# Bragg intensities under a displacively excited phonon

A light pulse suddenly shifts the equilibrium value of an atomic coordinate. The atoms oscillate about the new value, and the Bragg intensities follow. If one condition is changed, which way does the signal move, and by how much? The reference case is a model of Ti₂O₃ in the corundum structure, and each change starts from it afresh.

## Comments on the result

**On "the" $A_{1g}$ coordinate.** Take the space group $R\bar 3c$ with hexagonal axes $a$, $c$ in the obverse setting and the origin at an inversion centre. The ten atoms of a primitive cell have the fractional coordinates

$$\mathrm{Ti}:\ \pm(0,0,z),\ \pm(0,0,z+\tfrac12);\qquad \mathrm{O}:\ \pm(x,0,\tfrac14),\ \pm(0,x,\tfrac14),\ \pm(-x,-x,\tfrac14).$$

Changing $z$ or $x$ preserves the space group. There are therefore two totally symmetric ($A_{1g}$) displacement patterns, and a normal mode is a mixture of them. Write the excited mode as

$$z=z_0+u,\qquad x=x_0+\eta u,$$

and assume that the other $A_{1g}$ mode stays at rest. The Ti atoms at heights $z$ and $\tfrac12-z$ form a pair on either side of an oxygen triangle at height $\tfrac14$. For $z_0>\tfrac14$, positive $u$ lengthens this pair by $2cu$ and changes the distance of the oxygen atoms from its axis by $\eta au$. The reference case has $\eta=0$.

**On "the minimum shifts".** Let the pump create an excitation density $n$ that is uniform over the probed volume and has the full symmetry of the crystal. The energy is invariant under the space group, so a term proportional to $n$ times a displacement requires that displacement to be totally symmetric. With mode mass $M$ and coupling $g$, the harmonic potential is $\tfrac12M\omega_0^2u^2-gnu$, and its minimum lies at $\Delta=gn/(M\omega_0^2)$. Symmetry leaves the sign of $g$ open; we take $\Delta>0$. If $n$ is switched on at $t=0$ and then stays constant, the motion with amplitude damping rate $\gamma$ obeys

$$\ddot u+2\gamma\dot u+\omega_0^2u=\omega_0^2\Delta. \tag{1}$$

**On the cosine.** A finite force changes neither position nor velocity in an instant, so $u(0)=\dot u(0)=0$. For $\gamma<\omega_0$ and $\Omega=\sqrt{\omega_0^2-\gamma^2}$,

$$u(t)=\Delta\left[1-e^{-\gamma t}\left(\cos\Omega t+\frac{\gamma}{\Omega}\sin\Omega t\right)\right]. \tag{2}$$

The shorter form $\Delta[1-e^{-\gamma t}\cos\Omega t]$ starts with velocity $\gamma\Delta$ and differs from (2) by at most $\gamma\Delta/\Omega$. From (2), $\dot u=\Delta(\omega_0^2/\Omega)e^{-\gamma t}\sin\Omega t$, so the first turning point is

$$t_1=\frac{\pi}{\Omega},\qquad u_1=\Delta\left(1+e^{-\pi\gamma/\Omega}\right). \tag{3}$$

**On the structure factor.** Assume kinematic diffraction, fixed $a$ and $c$, and a probe that samples one instant. The integrated intensity is $I\propto|F|^2$, where $F=\sum_jf_j\exp[2\pi i(hX_j+kY_j+lZ_j)]$ runs over the ten positions $(X_j,Y_j,Z_j)$. Rhombohedral centring requires $-h+k+l$ to be a multiple of 3. The scattering factors $f_j$ are taken as real and constant in time, and they include the Debye–Waller factors.

Each inversion pair contributes a cosine, and the two Ti pairs differ in phase by $\pi l$. With $\rho=f_{\rm O}/f_{\rm Ti}$, the reduced amplitude $G=F/f_{\rm Ti}$ is the sum of a titanium term $T$ and an oxygen term $O$:

$$T=2[1+(-1)^l]\cos2\pi lz,\qquad O=2\rho\sum_{m=h,\,k,\,-h-k}\cos2\pi\left(mx+\frac l4\right).$$

Five reflections will be used:

$$\begin{aligned}
G_{006}&=4\cos12\pi z-6\rho,\\
G_{0\,0\,12}&=4\cos24\pi z+6\rho,\\
G_{012}&=4\cos4\pi z-2\rho(1+2\cos2\pi x),\\
G_{104}&=4\cos8\pi z+2\rho(1+2\cos2\pi x),\\
G_{113}&=2\rho(2\sin2\pi x-\sin4\pi x).
\end{aligned} \tag{4}$$

**On the tangent.** Let a subscript 0 on $I$, $G$, $T$ or $O$ denote the value at $u=0$, and a prime the derivative with respect to $u$ there. For $G_0\ne0$ the signal is

$$R=\frac{I}{I_0}-1=\frac{G^2}{G_0^2}-1=Su+Qu^2+\dots,\qquad S=\frac{2G'}{G_0},\quad Q=\frac{G'^2}{G_0^2}+\frac{G''}{G_0}. \tag{5}$$

The linear signal $Su(t)$ has the time dependence (2) and settles at $S\Delta$. For $\eta=0$, even $l$ and $T_0\neq0$, we have $G'=-2\pi l\,T_0\tan2\pi lz_0$, and the sensitivity is

$$S=-4\pi l\,\tan(2\pi lz_0)\,\frac{T_0}{T_0+O_0}. \tag{6}$$

The tangent describes the moving sublattice. The last factor describes its interference with the sublattice at rest.

That factor is absent in the A7 structure, which has two like atoms at $\pm(w,w,w)$ in a rhombohedral cell. With $L=h+k+l$ in rhombohedral indices, $F=2f\cos2\pi Lw$, and the sensitivity to $w$ is $-4\pi L\tan2\pi Lw_0$. Putting $w_0=\tfrac14-\epsilon$ gives $-12\pi\cot6\pi\epsilon$ for 111 and $24\pi\tan12\pi\epsilon$ for 222. These have opposite signs for $0<\epsilon<\tfrac1{24}$.

**On the numbers.** All parameters are assumed, and the results belong to the model. We take $a$ = 0.52 nm, $c$ = 1.36 nm, $z_0$ = 0.345, $x_0$ = 0.31, $\omega_0/2\pi$ = 7 THz, $\gamma$ = 1 ps⁻¹, $\Delta$ = 0.001, and $\rho$ = 0.3 for all five reflections. The minimum of each Ti atom then moves by $c\Delta$ = 1.36 pm. The first turning point comes at $t_1$ = 71.4 fs, with $u_1/\Delta$ = 1.93.

## Changes in how the motion is seen

### 1. Choose another reflection

*Reasoning.* Write $z_0=\tfrac13+\delta$. The model has $\delta$ = 0.0117, which lies between 0 and $\tfrac1{48}$. Positive $u$ advances the phase $2\pi lz$. The magnitude of $T$ grows when this phase approaches a multiple of $\pi$ and falls when it leaves one.

For $l=6$ and $l=12$ the phase, modulo $2\pi$, is $2\pi l\delta$ and is moving away from zero. For $l=2$ it is $4\pi/3+4\pi\delta$ and is moving away from $\pi$. For $l=4$ it is $2\pi/3+8\pi\delta$ and is approaching $\pi$. As long as $|T_0|>|O_0|$, the intensity follows $|T|$. Hence 006, 0 0 12 and 012 should dim, and 104 should brighten. The 113 reflection has no titanium term and should stay constant.

*Calculation.* Equations (4) to (6) give the following, with the last column from the unexpanded ratio $G^2/G_0^2$.

| Reflection | $T_0$ | $O_0$ | $S$ | $Su_1$ (%) | $R(t_1)$ (%) |
|---|---|---|---|---|---|
| 006 | 3.62 | −1.80 | −70.6 | −13.6 | −14.1 |
| 0 0 12 | 2.55 | 1.80 | −107 | −20.6 | −20.6 |
| 012 | −1.47 | −0.158 | −57.3 | −11.1 | −10.8 |
| 104 | −2.92 | 0.158 | 49.9 | 9.64 | 9.61 |

The condition $|T_0|>|O_0|$ holds in all four rows, and the signs are as predicted. One motion makes 104 oscillate in antiphase to the other three. For 006 the oxygen term cancels part of the titanium term, which multiplies the sensitivity by 1.99. For 0 0 12 the two terms add, and the factor is 0.586.

The plot below shows the unexpanded signal $R=G^2/G_0^2-1$ before and after the excitation at $t=0$, for the motion (2) in the reference case ($\Delta$ = 0.001, $\gamma$ = 1 ps⁻¹, $\rho$ = 0.3). The four tabulated reflections make their largest excursions together at $t_1$ = 71.4 fs and then ring down about shifted levels, 104 above its initial intensity and the other three below. The 113 signal stays at zero.

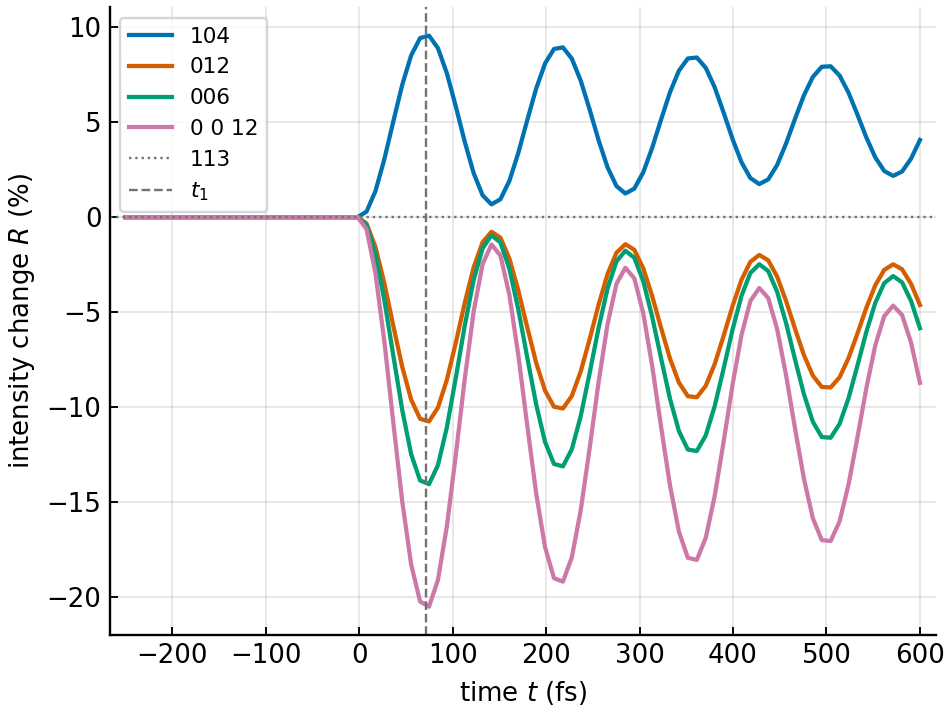

### 2. Start on the other side of $z=\tfrac13$

*Reasoning.* Replace $\delta$ by $-\delta$ and keep $\Delta$. At $z=\tfrac13$ all Ti atoms scatter in phase into 006. The same displacement now carries them towards that position, so 006 should brighten. Since $G_{006}$ is even in $\delta$, its sensitivity should keep its magnitude.

The phase of 104 becomes $2\pi/3-8\pi\delta$, still between $\pi/2$ and $\pi$. It is now nearer the zero of the cosine, where the amplitude is smaller and the slope steeper. While titanium still dominates, 104 should keep its sign and respond more strongly.

*Calculation.* At $z_0$ = 0.322, equation (6) gives $S_{006}$ = 70.6 and $S_{104}$ = 259. Reversing $\Delta$ instead would reverse both linear signals. The 006 signal cannot distinguish a reversed $\delta$ from a reversed $\Delta$, but the pair 006 and 104 can.

### 3. Let oxygen scatter more strongly

*Reasoning.* The choice of probe enters (4) through $\rho$. Raising $\rho$ leaves the slope $G'$ unchanged and alters the amplitude $G_0$ with which the change interferes. In 006 the oxygen term first cancels the titanium term and then outweighs it. Beyond the cancellation, a falling titanium term increases $|G|$, so the signal should reverse. In 0 0 12 the two terms add, so the signal should shrink and keep its sign.

*Calculation.* For 006, equation (6) becomes

$$S_{006}(\rho)=\frac{-24\pi\tan12\pi z_0}{1-\rho/\rho_*},\qquad \rho_*=\tfrac23\cos12\pi z_0,$$

with $\rho_*$ = 0.603. At an assumed $\rho$ = 0.9, $S_{006}$ changes from −70.6 to 72.1, and $S_{0\,0\,12}$ from −107 to −58.5. The sign of the linear signal $Su$ thus gives the direction of the displacement once the sign of $G'/G_0$ is known.

At $\rho=\rho_*$ the reference intensity vanishes and $R$ is undefined. The intensity itself stays finite: to leading order it is proportional to $G'^2u^2$ and rises for either sign of $u$.

### 4. Let oxygen take part in the motion

*Reasoning.* Keep $u(t)$ and assume $\eta$ = −1, so that the oxygen triangle contracts as the Ti pair lengthens. The oxygen atoms move perpendicular to $c$, which leaves every $00l$ phase unchanged.

The amplitude $G_{113}$ is positive and rises with $x$ to a maximum at $x=\tfrac13$. Since $x_0<\tfrac13$ and $x$ now decreases, 113 should dim. In 104 the positive oxygen term grows as $x$ decreases and cancels more of the negative titanium term. The brightening should weaken.

*Calculation.* The chain rule adds $2\eta\,\partial_xG/G_0$ to $S$, with

$$\partial_xG_{104}=-8\pi\rho\sin2\pi x_0,\qquad \partial_xG_{113}=8\pi\rho(\cos2\pi x_0-\cos4\pi x_0).$$

Then $S_{104}$ falls from 49.9 to 44.8, and $S_{113}$ goes from zero to −3.56. The linear 113 signal at $t_1$ is −0.688 %. The ratio of the linear 113 and 006 signals is independent of $\Delta$ and of time and is proportional to $\eta$. For a known rest structure and known $\rho$, it determines the mode pattern.

## Changes in the motion itself

### 5. Double the excitation density

*Reasoning.* Since $\Delta\propto n$ and (1) is linear, $u(t)$ doubles at every instant, and so does the linear signal. To leading order in $u$, the departure from doubling is set by $Q$, whose two terms compete in 006. Squaring the amplitude gives a positive term, and the downward curvature of the cosine gives a negative one:

$$Q_{006}=(12\pi)^2\,\frac{T_0^2}{G_0^2}\left[\tan^2 12\pi z_0-\frac{G_0}{T_0}\right].$$

Near the maximum of the cosine the tangent is small and the curvature wins. Then $Q$ has the same sign as $S$, and the dimming should more than double.

*Calculation.* The squared tangent is 0.221 and $G_0/T_0$ is 0.503, so $Q$ is negative. In the reference case the quadratic term at $t_1$ is 4.33 % of the linear one. The unexpanded signal $R_{006}(t_1)$ goes from −14.1 % to −28.9 %, a factor of 2.05.

The term $Qu^2$ also contains $\cos^2\Omega t$ and hence a component at $2\Omega$, which grows fourfold. A second harmonic in the intensity therefore arises even from harmonic motion.

### 6. Increase the damping

*Reasoning.* Friction vanishes at rest, so the settled level $S\Delta$ cannot change. Friction does take energy out of the first swing, so the turning point should be lower and later. In (3) the overshoot changes at first order in $\gamma/\omega_0$, whereas $t_1$ changes at second order. The height should respond more than the timing.

*Calculation.* With an assumed $\gamma$ = 10 ps⁻¹, the overshoot $e^{-\pi\gamma/\Omega}$ falls from 0.931 to 0.480. The linear 006 signal at the turning point changes from −13.6 % to −10.4 %, and $t_1$ moves from 71.4 fs to 73.3 fs. The settled level remains −7.06 %.

### 7. Lengthen the pump pulse

*Reasoning.* Let the minimum move from 0 to $\Delta$ at a constant rate between $t=-\tau/2$ and $t=\tau/2$. This ramp is a sum of small steps. Their offsets add up to the same $\Delta$, but their oscillations start at different times and partly cancel. The offset should survive and the oscillation should shrink. When $\tau$ equals one period, every step has a partner half a period later, and damping is what keeps the pair from cancelling.

*Calculation.* The oscillating part of (2) is the real part of a constant times $e^{\lambda t}$, with $\lambda=-\gamma+i\Omega$ and $|\lambda|=\omega_0$. For $t\ge\tau/2$, averaging over the starting time $s$ multiplies this exponential by

$$K=\frac1\tau\int_{-\tau/2}^{\tau/2}e^{-\lambda s}\,ds=\frac{\sinh(\lambda\tau/2)}{\lambda\tau/2},\qquad |K|=\frac{2\sqrt{\sinh^2(\gamma\tau/2)+\sin^2(\Omega\tau/2)}}{\omega_0\tau}.$$

A ramp of half a period, 71.4 fs, leaves a fraction 0.637 of the oscillation. A ramp of one period, 143 fs, leaves 0.0228. Since $K\to1$ as $\omega_0\tau\to0$, the word "sudden" means $\omega_0\tau\ll1$.

### 8. Let the excitation decay

*Reasoning.* Replace $\Delta$ on the right of (1) by $\Delta e^{-\beta t}$. The minimum returns to its starting point, so the offset must disappear. If it returns during the first swing, the atoms are pushed for a shorter time and turn back earlier. The oscillation should then be smaller and advanced in phase.

*Calculation.* With the same initial conditions,

$$u=\frac{\omega_0^2\Delta}{\Omega^2+(\beta-\gamma)^2}\left[e^{-\beta t}-e^{-\gamma t}\left(\cos\Omega t-\frac{\beta-\gamma}{\Omega}\sin\Omega t\right)\right].$$

The oscillating part is $-Ae^{-\gamma t}\cos(\Omega t+\psi)$, where

$$A=\frac{\omega_0^2\Delta}{\Omega\sqrt{\Omega^2+(\beta-\gamma)^2}},\qquad \tan\psi=\frac{\beta-\gamma}{\Omega}.$$

Assume $\beta=\omega_0$, a lifetime of 22.7 fs. The amplitude falls to 0.715 of its value at $\beta=0$, and $\psi$ advances from −1.30° to 44.3°. For $\beta\to\infty$ at fixed $\Delta/\beta$, the motion tends to $(\omega_0^2\Delta/\beta\Omega)\,e^{-\gamma t}\sin\Omega t$. The cosine about a shifted position has become a sine about the original one.

### 9. Add random thermal motion

*Reasoning.* The coordinate $u$ is common to all cells and shifts the phase of each atom's wave in a definite direction, so it acts at first order and with either sign. A random displacement has zero mean. It acts at second order and reduces the mean amplitude of each atom. If it grows equally for both species, it should deepen the dimming of 006 and oppose the brightening of 104.

*Calculation.* Let the random displacements $\mathbf s$ be independent, Gaussian and isotropic, with variance $U$ along each axis. At scattering vector $\mathbf q$, each atom's contribution to the Bragg amplitude carries the factor $\langle e^{i\mathbf q\cdot\mathbf s}\rangle=e^{-q^2U/2}$. Raising $U$ by $\delta U$ for both species leaves $\rho$ unchanged and gives

$$1+R=\frac{G^2}{G_0^2}\,e^{-q^2\delta U},\qquad q^2=4\pi^2\left[\frac{4(h^2+hk+k^2)}{3a^2}+\frac{l^2}{c^2}\right].$$

Take the settled state $u=\Delta$ and an assumed $\delta U$ = 20 pm². The 006 signal goes from −7.20 % to −8.62 %, and the 104 signal from 4.98 % to 3.86 %. The 104 signal changes sign at $\delta U=q^{-2}\ln(G^2/G_0^2)$ = 90.7 pm². It takes an added random displacement of 9.52 pm (root mean square per axis) to offset a coherent one of 1.36 pm.

The two effects can be separated because $q^2$ is four times as large for 0 0 12 as for 006. The combination

$$\ln(1+R_{0\,0\,12})-4\ln(1+R_{006})$$

is therefore independent of $\delta U$. To first order in $u$ it equals $(S_{0\,0\,12}-4S_{006})\,u$, with a coefficient of 175 in the model, and so yields the coherent displacement with its sign.